# Sheet resistance of a Gaussian layer with power-law mobility

**Conventions**

- Depth $x\ge 0$ is measured from the surface into a half-space. $N(x,t)$ is the donor concentration per volume, $Q$ the dose per area, $N_s=N(0,t)$ the surface concentration.
- The diffusivity $D$ is independent of $N$, $x$ and $t$. The surface passes no dopant during drive-in. The dose starts at $x=0$ with zero depth.
- Every donor is ionised. Electrons carry the current, and $q>0$ is the elementary charge.
- Unless Problem 8 says otherwise, background doping is set to zero, so the electron concentration equals $N$ at every depth.
- The mobility follows
$$\mu(N)=\mu_r\left(\frac{N}{N_r}\right)^{-a},\qquad 0<a<1,$$
where $\mu_r$ is the mobility at the reference concentration $N_r$.
- $R_s$ is the resistance of a square, in ohms per square. The length $w=2\sqrt{Dt}$ serves as shorthand.

## Problem 1: The driven-in profile

A dose $Q$ sits at the surface at $t=0$. Find $N(x,t)$ and the surface concentration.

**Solution.** The equation to solve is
$$\frac{\partial N}{\partial t}=D\frac{\partial^2N}{\partial x^2},\qquad \left.\frac{\partial N}{\partial x}\right|_{x=0}=0,\qquad \int_0^\infty N\,dx=Q.$$

The equation is linear, so $N$ is proportional to $Q$. The initial state contains no length. The one length formed from $D$ and $t$ is $\sqrt{Dt}$, up to a pure number. Hence
$$N=\frac{Q}{\sqrt{Dt}}\,f(\eta),\qquad \eta=\frac{x}{\sqrt{Dt}}.$$

The two sides of the diffusion equation become
$$\frac{\partial N}{\partial t}=-\frac{Q}{2t\sqrt{Dt}}\,(f+\eta f'),\qquad D\frac{\partial^2N}{\partial x^2}=\frac{Q}{t\sqrt{Dt}}\,f''.$$

Equate them:
$$f''+\tfrac12(f+\eta f')=0\quad\Longrightarrow\quad\left(f'+\tfrac12\eta f\right)'=0.$$

The bracket is constant. At $\eta=0$ the no-flux condition gives $f'=0$, so the constant is zero. Then $f'=-\eta f/2$ and $f=Ce^{-\eta^2/4}$.

The dose fixes $C$:
$$1=\int_0^\infty f\,d\eta=C\sqrt\pi.$$

Therefore
$$N(x,t)=N_s\,e^{-x^2/(4Dt)},\qquad N_s=\frac{Q}{\sqrt{\pi Dt}}.$$

Initial condition: the dose beyond a fixed depth $d>0$ is $Q\,\mathrm{erfc}(d/w)$. It tends to zero as $t\to0$, so the whole dose starts at the surface.

Consequence: at fixed dose, $N_s\propto(Dt)^{-1/2}$. Quadrupling $Dt$ halves the surface concentration and doubles the width $w$.

## Problem 2: From profile to sheet resistance

A lateral voltage acts along a strip of length $L$ and width $W$. The lateral field is the same at every depth. Express $R_s$ through $\mu$ and $N$, then evaluate it for a constant mobility.

**Solution.** A slab between $x$ and $x+dx$ has conductivity $q\mu N$, cross-section $W\,dx$ and length $L$. Its conductance is
$$dG=q\,\mu N\,\frac{W\,dx}{L}.$$

All slabs share the same voltage. They are in parallel, so their conductances add:
$$G=\frac{W}{L}\,q\int_0^\infty\mu N\,dx.$$

For a square, $L=W$ and $G=1/R_s$:
$$\frac1{R_s}=q\int_0^\infty\mu(N)\,N\,dx.$$

With constant mobility, $\mu$ leaves the integral:
$$\frac1{R_s}=q\mu Q.$$

Drive-in time drops out. Redistribution at fixed dose leaves $R_s$ unchanged if mobility does not depend on concentration. Any effect of drive-in on $R_s$ under the present premises therefore comes from $\mu(N)$.

## Problem 3: The conductivity profile

Insert the power law. Find the depth profile of the conductivity $\sigma=q\mu N$, compare its width with that of the dopant, and show where $a<1$ enters.

**Solution.** The product of mobility and concentration is
$$\mu N=\mu_rN_r^{a}N^{1-a}.$$

Put in the Gaussian:
$$\sigma(x)=q\mu_rN_r^{a}N_s^{1-a}\exp\left[-\frac{(1-a)x^2}{4Dt}\right].$$

A power of a Gaussian is a Gaussian. The dopant falls to $1/e$ of its surface value at $x=w$. The conductivity falls to $1/e$ at
$$x_\sigma=\frac{w}{\sqrt{1-a}}>w.$$

The conducting layer is wider than the doped layer, because the tail has fewer electrons but a higher mobility per electron.

Role of $a<1$:

- For $a<1$ the exponent is negative, $\sigma$ decays, and its integral over depth converges.
- For $a=1$ the model gives a $\sigma$ independent of depth, and the integral diverges.
- For $a>1$ the model gives a $\sigma$ that grows with depth, and the integral diverges again.

## Problem 4: The sheet resistance

Carry out the depth integral.

**Solution.** For $b>0$ the Gaussian integral over the half-line is
$$\int_0^\infty e^{-bx^2}dx=\frac12\sqrt{\frac{\pi}{b}}.$$

Derivation: the square of the integral over the whole line is, in polar coordinates,
$$\int_0^{2\pi}d\varphi\int_0^\infty e^{-br^2}r\,dr=\frac{\pi}{b}.$$
Take the root and halve it by symmetry.

Here $b=(1-a)/(4Dt)$, so
$$\frac12\sqrt{\frac{4\pi Dt}{1-a}}=\sqrt{\frac{\pi Dt}{1-a}}.$$

The result is
$$\boxed{\frac1{R_s}=q\,\mu_r\,N_r^{a}\,N_s^{1-a}\sqrt{\frac{\pi Dt}{1-a}}}$$

Check at $a\to0$: the right side becomes $q\mu_rN_s\sqrt{\pi Dt}=q\mu_rQ$, the constant-mobility result of Problem 2.

Check of units: $N_r^aN_s^{1-a}$ is a concentration and $\sqrt{Dt}$ a length. Their product is a number per area. Multiplied by $q\mu_r$ it is a conductance.

## Problem 5: Effective mobility and equivalent concentration

Define $\mu_{\rm eff}$ by $1/R_s=q\mu_{\rm eff}Q$. Express it through the surface mobility $\mu_s=\mu(N_s)$. At which concentration does the power law return $\mu_{\rm eff}$, and at which depth is this concentration found?

**Solution.** Split the boxed result:
$$N_r^aN_s^{1-a}=N_s\left(\frac{N_s}{N_r}\right)^{-a}.$$

Use $Q=N_s\sqrt{\pi Dt}$:
$$\frac1{R_s}=\frac{q\mu_sQ}{\sqrt{1-a}}\quad\Longrightarrow\quad\mu_{\rm eff}=\frac{\mu_s}{\sqrt{1-a}}.$$

Consequence: an estimate that assigns $\mu_s$ to the whole dose gives $1/(q\mu_sQ)=R_s/\sqrt{1-a}$. This is too high by the factor $1/\sqrt{1-a}$.

For the equivalent concentration, set $\mu(N_{\rm eq})=\mu_{\rm eff}$:
$$\left(\frac{N_{\rm eq}}{N_s}\right)^{-a}=(1-a)^{-1/2}\quad\Longrightarrow\quad N_{\rm eq}=N_s(1-a)^{1/(2a)}.$$

The Gaussian reaches this value at
$$x_{\rm eq}=w\sqrt{\frac{-\ln(1-a)}{2a}}.$$

For weak concentration dependence, $-\ln(1-a)/a\to1$. Then $N_{\rm eq}\to N_s/\sqrt e$ and $x_{\rm eq}\to w/\sqrt2=\sqrt{2Dt}$.

## Problem 6: Scaling rules for a recipe

Rewrite $R_s$ in terms of the two recipe variables $Q$ and $Dt$. Find how it responds to each. Then find the change in $Dt$ that holds $R_s$ when the dose is off target.

**Solution.** Substitute $N_s=Q(\pi Dt)^{-1/2}$:
$$N_s^{1-a}(\pi Dt)^{1/2}=Q^{1-a}(\pi Dt)^{-(1-a)/2+1/2}=Q^{1-a}(\pi Dt)^{a/2}.$$

Hence
$$R_s=\frac{\sqrt{1-a}}{q\mu_rN_r^{a}}\;Q^{-(1-a)}(\pi Dt)^{-a/2}.$$

In logarithmic form, with $a$, $\mu_r$ and $N_r$ fixed,
$$d\ln R_s=-(1-a)\,d\ln Q-\frac a2\,d\ln(Dt).$$

| Held fixed | Varied | Response |
|---|---|---|
| $Q$ | $Dt$ | $R_s\propto(Dt)^{-a/2}$ |
| $Dt$ | $Q$ | $R_s\propto Q^{-(1-a)}$ |
| $N_s$ | $Dt$ | $R_s\propto(Dt)^{-1/2}$ |

Third row: at fixed $N_s$ the dose must grow as $(Dt)^{1/2}$. The exponents add to $-(1-a)/2-a/2=-1/2$.

Longer drive-in at fixed dose lowers $R_s$. The number of electrons per area stays the same, while dilution raises their mobility.

Added dose at fixed $Dt$ works against itself. It raises $N_s$ and lowers the mobility, so the magnitude of the dose exponent is $1-a$ instead of 1.

**Compensation.** Let the dose be $\delta$ times its target. Let $Dt$ be changed by the factor $k$. Constant $R_s$ demands
$$\delta^{1-a}k^{a/2}=1\quad\Longrightarrow\quad k=\delta^{-2(1-a)/a}.$$

The surface concentration changes by
$$\frac{\delta}{\sqrt k}=\delta\cdot\delta^{(1-a)/a}=\delta^{1/a}.$$

Since $1/a>1$, a dose shortfall $\delta<1$ corrected in this way lowers $N_s$ by more than the shortfall itself. The drive restores $R_s$, but not $N_s$.

## Problem 7: How much of the conductance lies in the tail

What share $\phi$ of the sheet conductance comes from depths where $N<N_*$, with $N_*<N_s$? What does it say about $R_s$ if the power law overstates the mobility there?

**Solution.** Put $u=x/w$, so $N=N_se^{-u^2}$. The concentration equals $N_*$ at
$$u_*=\sqrt{\ln(N_s/N_*)}.$$

The conductivity is proportional to $e^{-(1-a)u^2}$. Therefore
$$\phi=\frac{\int_{u_*}^\infty e^{-(1-a)u^2}du}{\int_0^\infty e^{-(1-a)u^2}du}=\mathrm{erfc}\sqrt{(1-a)\ln\frac{N_s}{N_*}}.$$

The share of the dose in the same region follows from $a=0$ and is $\mathrm{erfc}(u_*)$. Since erfc decreases and $\sqrt{1-a}<1$, the tail holds a larger share of the conductance than of the dose.

**Bound.** Let the mobility follow the power law for $N\ge N_*$. For $N<N_*$ let it lie anywhere between zero and the power law. The conductance then lies between $(1-\phi)/R_s$ and $1/R_s$, where $R_s$ is the boxed result. The sheet resistance lies between
$$R_s\quad\text{and}\quad\frac{R_s}{1-\phi}.$$

A mobility that stays at $\mu(N_*)$ for all $N<N_*$ is one such case.

## Problem 8: When the background may be dropped

The layer is driven into material with a uniform acceptor concentration $N_B<N_s$. Take complete ionisation, local neutrality up to the junction, and a mobility set by the donor concentration $N$ alone. By what factor $r$ does the conductance of the layer change?

**Solution.** The electron concentration is now $N-N_B$. It vanishes at the junction, where $N=N_B$:
$$x_j=w\sqrt\Lambda,\qquad\Lambda=\ln\frac{N_s}{N_B}.$$

The conductance up to the junction is
$$q\int_0^{x_j}\mu(N)(N-N_B)\,dx=q\mu_sN_sw\int_0^{\sqrt\Lambda}\left[e^{-(1-a)u^2}-e^{-\Lambda}e^{au^2}\right]du.$$

Here $\mu(N)=\mu_se^{au^2}$ and $N_B/N_s=e^{-\Lambda}$ were used. Without background the integral is $\frac12\sqrt{\pi/(1-a)}$. The ratio is
$$r=\mathrm{erf}\sqrt{(1-a)\Lambda}-2e^{-\Lambda}\sqrt{\frac{1-a}{\pi}}\int_0^{\sqrt\Lambda}e^{au^2}du.$$

The first term cuts off the tail beyond the junction. The second removes the compensated electrons above it.

On the interval, $e^{au^2}\le e^{a\Lambda}$. The second term is therefore at most
$$2\sqrt{\frac{(1-a)\Lambda}{\pi}}\;e^{-(1-a)\Lambda}.$$

Both this bound and $1-\mathrm{erf}\sqrt{(1-a)\Lambda}$ tend to zero as $(1-a)\Lambda\to\infty$. So $r\to1$, and the boxed result is the limit
$$(1-a)\ln\frac{N_s}{N_B}\gg1.$$

The factor $1-a$ matters: the closer $a$ is to 1, the smaller the background must be. With background, the sheet resistance is $R_s/r$.

The conductance ratio $r$ is plotted against $N_B/N_s$, with the exponent $a$ held fixed along each curve. Every curve approaches 1 as the background becomes small. For larger $a$ the curve lies lower, so the same $r$ requires a smaller background.

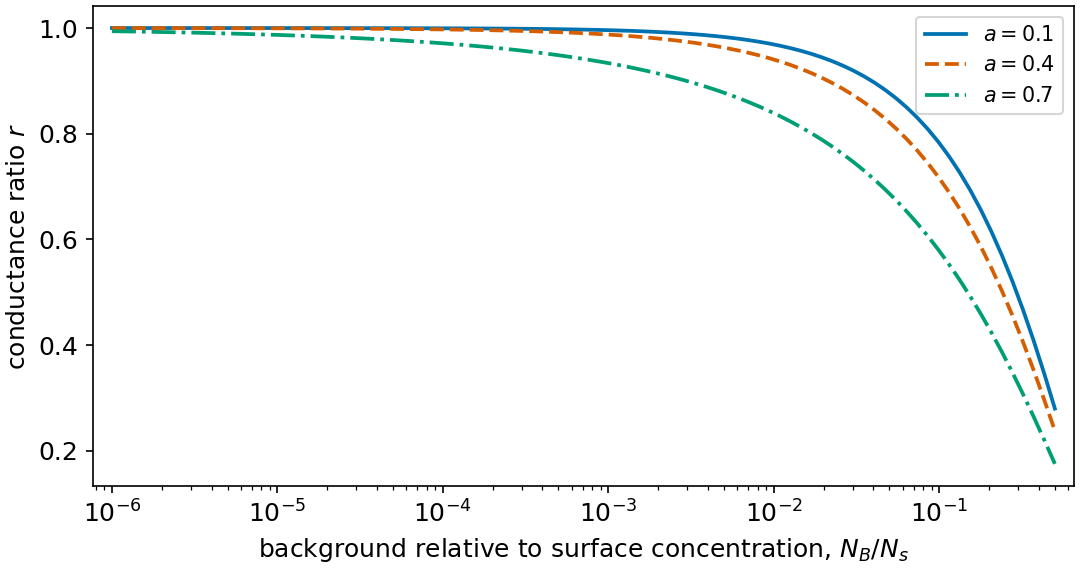

## Problem 9: A phosphorus layer with given surface concentration

Phosphorus is driven into a model semiconductor, where it acts as a fully ionised donor. The surface concentration after drive-in is 10¹⁸ cm$^{-3}$ and the drive time is 7200 s. Assumed model parameters:

- diffusivity $D$ = 2 × 10⁻¹³ cm$^2$/s
- reference concentration $N_r$ = 10¹⁷ cm$^{-3}$
- mobility at the reference $\mu_r$ = 700 cm$^2$/(V s)
- exponent $a$ = 0.4

Find the dose and the sheet resistance. Then find the effect of an assumed acceptor background of 10¹⁵ cm$^{-3}$, and the bound on $R_s$ if the power law overstates the mobility below $N_r$.

**Solution.**

*Width and dose.* The width is $w=2\sqrt{Dt}$ = 759 nm. The dose is $Q=N_s\sqrt{\pi Dt}$ = 6.73 × 10¹³ cm$^{-2}$.

*Mobility.* The surface mobility is $\mu_s=\mu_r(N_s/N_r)^{-a}$ = 279 cm$^2$/(V s). The effective mobility is $\mu_s/\sqrt{1-a}$ = 360 cm$^2$/(V s).

*Sheet resistance.* From
$$R_s=\frac{\sqrt{1-a}}{q\mu_sN_s\sqrt{\pi Dt}}$$
follows $R_s$ = 258 Ω per square. Assigning $\mu_s$ to the whole dose would give 333 Ω per square.

*Background.* The junction lies at $x_j$ = 1990 nm. Problem 8 gives $r$ = 0.9876. The sheet resistance rises to 261 Ω per square, which is 1.3 % above the value without background.

*Tail.* With $N_*=N_r$, Problem 7 gives $\phi$ = 0.0965. Without background, a mobility below the power law for $N<N_r$ can raise the sheet resistance to at most 285 Ω per square.

All these values belong to the model with its assumed parameters.

## Problem 10: The recipe for a target sheet resistance

The same phosphorus layer is to have $R_s$ = 200 Ω per square, again with a surface concentration of 10¹⁸ cm$^{-3}$. Keep the model of Problem 9 without background. Find the drive time and the dose. Then correct the drive for a predeposition that delivers 0.95 of the planned dose.

**Solution.**

*Drive time.* Two targets, $N_s$ and $R_s$, fix the two recipe variables. Solve the boxed result for $t$:
$$t=\frac{1-a}{\pi D}\left(\frac{1}{q\mu_sN_sR_s}\right)^2.$$

This gives $t$ = 1.20 × 10⁴ s. The scaling at fixed $N_s$ confirms it: $R_s\propto t^{-1/2}$, so the time of Problem 9 is multiplied by the square of the ratio of the old sheet resistance to the new one.

*Dose.* The predeposition must supply $Q=N_s\sqrt{\pi Dt}$ = 8.67 × 10¹³ cm$^{-2}$. Extending the drive of Problem 9 without added dose would lower $N_s$ and miss the surface target.

*Dose error.* If the planned drive time is kept, $R_s$ becomes $\delta^{-(1-a)}$ times its target, or 206 Ω per square.

*Correction.* The drive must be lengthened by the factor $k=\delta^{-2(1-a)/a}$ = 1.17, to 1.40 × 10⁴ s. This restores the target $R_s$. The surface concentration then falls by the factor $\delta^{1/a}$ = 0.880, to 8.80 × 10¹⁷ cm$^{-3}$.

If the surface concentration is a firm target as well, the missing dose has to be supplied: with $D$, $a$, $\mu_r$ and $N_r$ fixed, one pair $(N_s,R_s)$ belongs to one pair $(Q,t)$.